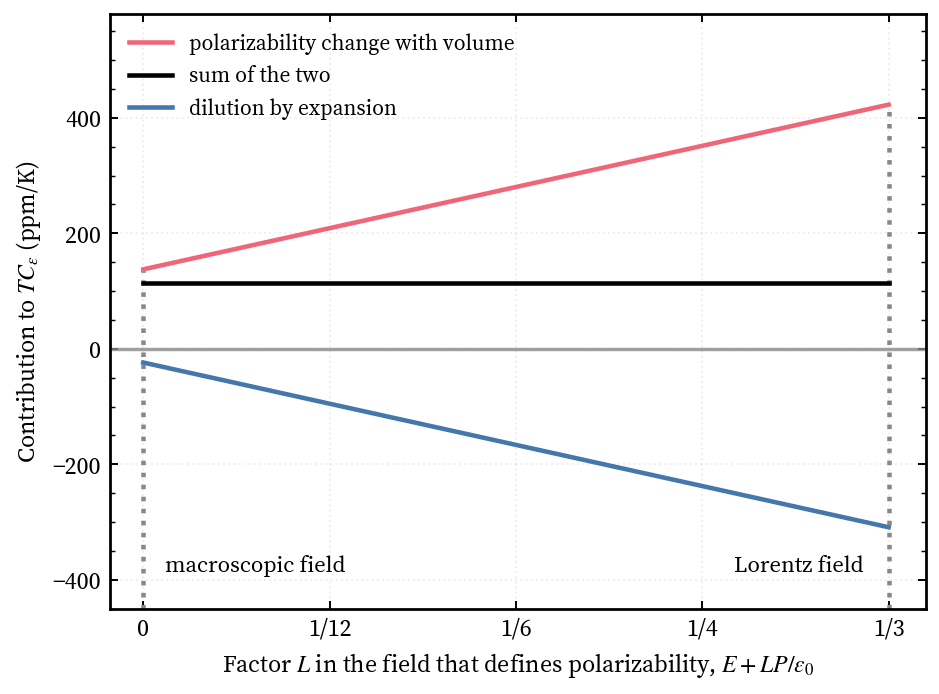

**Figure 1.** Volume part of the temperature coefficient of permittivity, $TC_\varepsilon=(1/\varepsilon)(\partial\varepsilon/\partial T)_p$, split into two contributions. Calculated for a freely expanding cubic model oxide with zirconia-like parameters (relative permittivity $\varepsilon\approx37$, 300 K). $E$ is the macroscopic field, $P$ the polarization. The effect of heating at fixed volume is excluded.

The decomposition has one setting, $L$, which fixes the field to which a unit's polarizability refers. The blue line shows expansion with that polarizability held constant. At $L=0$, expansion only spreads the dipoles out. For $L>0$, the falling $P$ also weakens the polarizing field, which lowers $P$ further. This feedback multiplies the dilution term by $1+L(\varepsilon-1)$, or $1+36/3=13$ at the Lorentz field. Scaling the left end of the blue line by 13 reproduces its right end within reading accuracy.

The salmon line climbs by as much as the blue one falls, because $L$ redefines the polarizability without altering the crystal. The black line is set by how $\varepsilon$ changes with volume and how volume changes with temperature. Its height can therefore be obtained from thermal expansion, compressibility and the pressure dependence of $\varepsilon$, with no choice of $L$. Its sign shows that expansion raises $\varepsilon$ here; the size of either share has meaning only once $L$ is stated.